CRITICAL RADIUS FOR AN AXIAL HETEROJUNCTION OF UNLIMITED COHERENT LENGTH

A segment grown on top of a wire can relax its misfit sideways, because the sidewalls are free. The misfit energy that a dislocation could remove therefore approaches a finite limit as the segment gets longer, over a length proportional to the radius. Below a critical radius R_c this limited gain cannot pay for the first dislocation, however long the segment becomes.

1. Premises and conventions

• The wire is a cylinder of radius R with axis z. The lower part, z < 0, is long. The segment occupies 0 < z < L, and its top is free.
• Both parts are linear, isotropic elastic solids with the same shear modulus G and Poisson ratio ν.
• The misfit f is the lattice parameter of the segment minus that of the lower part, divided by the latter. Here f > 0, so the coherent segment is compressed laterally. Strains are measured from the lattice of the lower part.
• Each cross-section stretches uniformly: u_x = x g(z), u_y = y g(z), u_z = w(z). This is the kinematic premise of the model. A stress-free segment would have g = f.
• The first dislocation is a straight edge dislocation in the interface. It lies along the diameter x = 0, and its Burgers vector has length b and points along x.
• The segment satisfies L ≥ R, so the sidewall sets the outer size of the dislocation's stress field. Also R ≥ b.
• The criterion compares energies: the coherent state is called stable if adding the first dislocation raises the energy.

2. Energy of the coherent wire

Let ε = g − f in the segment and ε = g below it. This is the lateral elastic strain, equal along x and y. The axial displacement w(z) is free, and minimising the energy over w′ makes the axial stress zero in each section. Hooke's law then gives the lateral stress σ = Mε with

M = 2G(1 + ν)/(1 − ν).

Two equal stresses act, so the energy density is 2 · σε/2 = Mε².

A lateral strain that varies along z also causes shear: γ_xz = x g′ and γ_yz = y g′. The shear energy density is G r² g′²/2, where r² = x² + y². Since the integral of r² over the disc is πR⁴/2, the total energy is

U = πR² ∫ [ Mε² + (GR²/4) g′² ] dz.   (1)

The first term favours an abrupt change of g at the interface, while the second penalises it. Their balance defines a length ℓ:

ℓ² = GR²/(4M), so ℓ = R √[(1 − ν)/(8(1 + ν))].   (2)

Thus ℓ is proportional to R. This is the precise form, within the model, of the statement that misfit energy is confined to a depth of order R.

3. The strain field for any segment length

Making U stationary with respect to g gives

ℓ² g″ = g − f for 0 < z < L, and ℓ² g″ = g for z < 0.   (3)

At z = 0 both g and g′ are continuous. At the free top g′(L) = 0, and far below the interface g tends to 0. The solution has the form

g = f − A cosh[(L − z)/ℓ] in the segment, g = B exp(z/ℓ) below.

Continuity of g requires B = f − A cosh(L/ℓ). Continuity of g′ requires B = A sinh(L/ℓ). Adding the hyperbolic functions gives A exp(L/ℓ) = f, hence

A = f exp(−L/ℓ), B = (f/2)[1 − exp(−2L/ℓ)].   (4)

For L → ∞ the interface sits halfway, g(0) = f/2, and the compressive strain in the segment is (f/2) exp(−z/ℓ).

4. Energy gained by the first dislocation

The dislocation removes one half-plane of material, of thickness b, from the segment at x = 0. The two faces close by b under the compressive force P that acts across this diametral plane. To first order in b, the misfit field therefore releases the energy P b. The term of second order in b is the dislocation's own energy, which section 5 treats.

The plane has width 2R, and the compressive stress is M(f − g). From (4),

P = 2R M ∫₀ᴸ (f − g) dz = 2R M A ℓ sinh(L/ℓ) = M f ℓ R [1 − exp(−2L/ℓ)].

The gain is

W_gain(L) = M f b ℓ R [1 − exp(−2L/ℓ)].   (5)

It increases with L, but it stays below the limit

W_gain(∞) = M f b ℓ R = G f b R² √[(1 + ν)/(2(1 − ν))].   (6)

The second form follows by inserting M and ℓ. The gain of a long segment scales as f b R².

5. Cost of the first dislocation

For a straight edge dislocation in an infinite isotropic solid, the shear stress on the plane containing the line and the Burgers vector is Gb/[2π(1 − ν)s] at distance s from the line. Creating the displacement b against this linearly growing stress costs half of stress times displacement. Between an inner radius r₀ and the outer radius R, the energy per length is

(b/2) ∫ Gb/[2π(1 − ν)s] ds = Gb²/[4π(1 − ν)] · ln(R/r₀).

The line has length 2R. The core energy and the effect of the sidewalls are represented by a constant multiple of Gb²R. Such a term changes only the constant inside the logarithm, so it can be absorbed by writing r₀ = b/α, with α a dimensionless core parameter:

W_cost = Gb²R/[2π(1 − ν)] · ln(αR/b).   (7)

The cost scales as R ln R and the gain as R². The gain must therefore win for large R.

6. The critical radius

Adding the dislocation to a very long segment changes the energy by ΔW = W_cost − W_gain(∞). Setting ΔW = 0 and dividing by GbR gives

b ln(αR_c/b)/[2π(1 − ν)] = f R_c √[(1 + ν)/(2(1 − ν))].

Solving for the R_c that stands outside the logarithm yields

R_c = C (b/f) ln(αR_c/b), C = 1/[π √(2(1 − ν²))].   (8)

The shear modulus has cancelled. For α = 1 the logarithm becomes ln(R_c/b).

Which root is meant? Let ρ = R/b and Λ = C/f. Then

ΔW = Gb²R/[2π(1 − ν)Λ] · [Λ ln(αρ) − ρ].   (9)

The function F(ρ) = ρ − Λ ln(αρ) is convex, because F″ = Λ/ρ² > 0, and it grows without limit. If Λ ln α > 1, then F(1) < 0, so F has exactly one zero ρ_c above ρ = 1. Hence:

• For b ≤ R < R_c, ΔW > 0 and the dislocation raises the energy.
• For R > R_c, ΔW < 0 and a sufficiently long segment lowers its energy by taking up the dislocation.

Why is the length unlimited? For finite L the gain (5) is smaller than its limit (6). If R < R_c, then W_gain(L) < W_gain(∞) < W_cost for every L ≥ R. No segment length in this range makes the first dislocation favourable.

7. Solving the equation and reading its sensitivity

Equation (8) can be solved by iteration: insert a trial ρ above ρ_c into Λ ln(αρ) and use the result as the next trial. Above ρ_c the result is smaller than the trial. Because the logarithm increases, the result also stays above ρ_c. The sequence therefore falls steadily to ρ_c.

Differentiating ρ_c = Λ ln(αρ_c) with respect to ln Λ gives

d ln R_c / d ln f = −1/[1 − 1/ln(αR_c/b)].   (10)

At the upper zero F has positive slope, so ρ_c > Λ and ln(αρ_c) > 1. The magnitude in (10) therefore exceeds 1: lowering the misfit by a small fraction raises R_c by a larger fraction.

8. How the kinematic premise affects C

The same dislocation can be made by another cut: slide the half of the interface with x > 0 by b. For a long segment g′(0) = f/(2ℓ), and the shear stress on the interface is G x g′(0). The integral of x over the half-disc is 2R³/3, so the gain becomes

G f b R³/(3ℓ) = (4/3) M f b ℓ R,

where GR² = 4Mℓ² was used.

In a field with full local equilibrium the two cuts would give equal work. The reason is the force balance on the quarter of the wire with x > 0 and z > 0: its outer surfaces are free, so the force through the diametral plane must balance that through the half-interface. The uniform-stretch field satisfies equilibrium only after averaging over the section, and the factor 4/3 is the trace of that premise. It replaces C by 3C/4 and leaves the form of (8) unchanged. The diametral cut defines C in this text, and the second cut serves as a check on its sensitivity.

9. Illustration: InSb segment on an InAs wire

The misfit is given as f = 0.07. Both parts are represented by one isotropic model solid, with the compiled InSb values C11 = 66.7 GPa and C12 = 36.5 GPa (300 K, Ioffe Institute). For an isotropic solid,

ν = C12/(C11 + C12) = 0.354,
G = (C11 − C12)/2 = 15.1 GPa.

The Burgers vector length b = 0.43 nm and the core parameter α = 4 are assumed. The radii below therefore belong to the model.

Step 1. Equation (2) gives ℓ/R = 0.244. At L = R the gain falls short of its long-segment limit by the fraction exp(−2R/ℓ) = 2.78 × 10⁻⁴.

Step 2. Equation (8) gives C = 0.241 and Λ = C/f = 3.44. The product Λ ln α = 4.77 exceeds 1, so there is one critical radius above b.

Step 3. The solution of ρ = Λ ln(αρ) is ρ_c = 13.8, hence

R_c = 5.93 nm.

Step 4. At this radius the gain and the cost are both 102 eV.

Step 5. Equation (9) gives the energy change on either side:

• R = 3 nm: the dislocation raises the energy by 16.7 eV. The coherent segment is stable for every L ≥ R.
• R = 10 nm: the dislocation lowers the energy of a long segment by 95.8 eV.

Step 6. Equation (10) gives d ln R_c / d ln f = −1.33.

Step 7. With the second cut of section 8, the critical radius becomes 4.01 nm. The wire of radius 3 nm lies below both values, and the wire of radius 10 nm lies above both. The classification of these two wires is thus the same for either cut.

The cost of the first dislocation is compared with the energy it gains in a very long segment, for both cuts, as the wire radius R varies at fixed f = 0.07, b = 0.43 nm, α = 4 and the elastic constants above. The gain overtakes the cost at 5.93 nm for the diametral cut and already at 4.01 nm for the interface cut. Below each crossing the cost is the larger of the two, so the coherent segment is stable there.

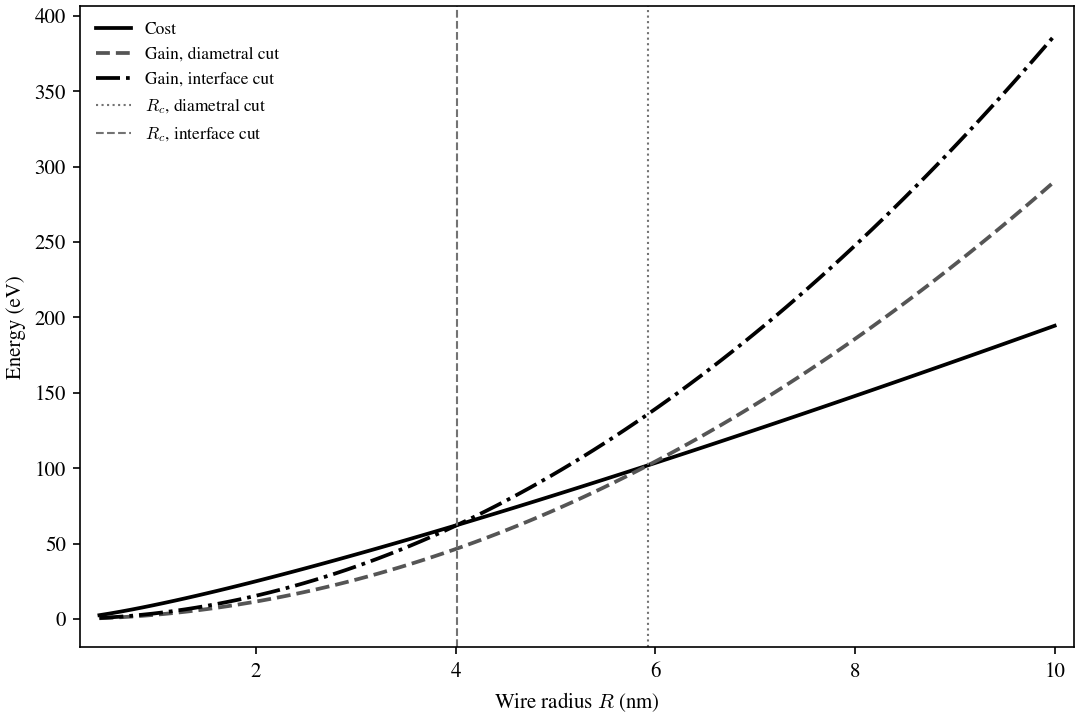

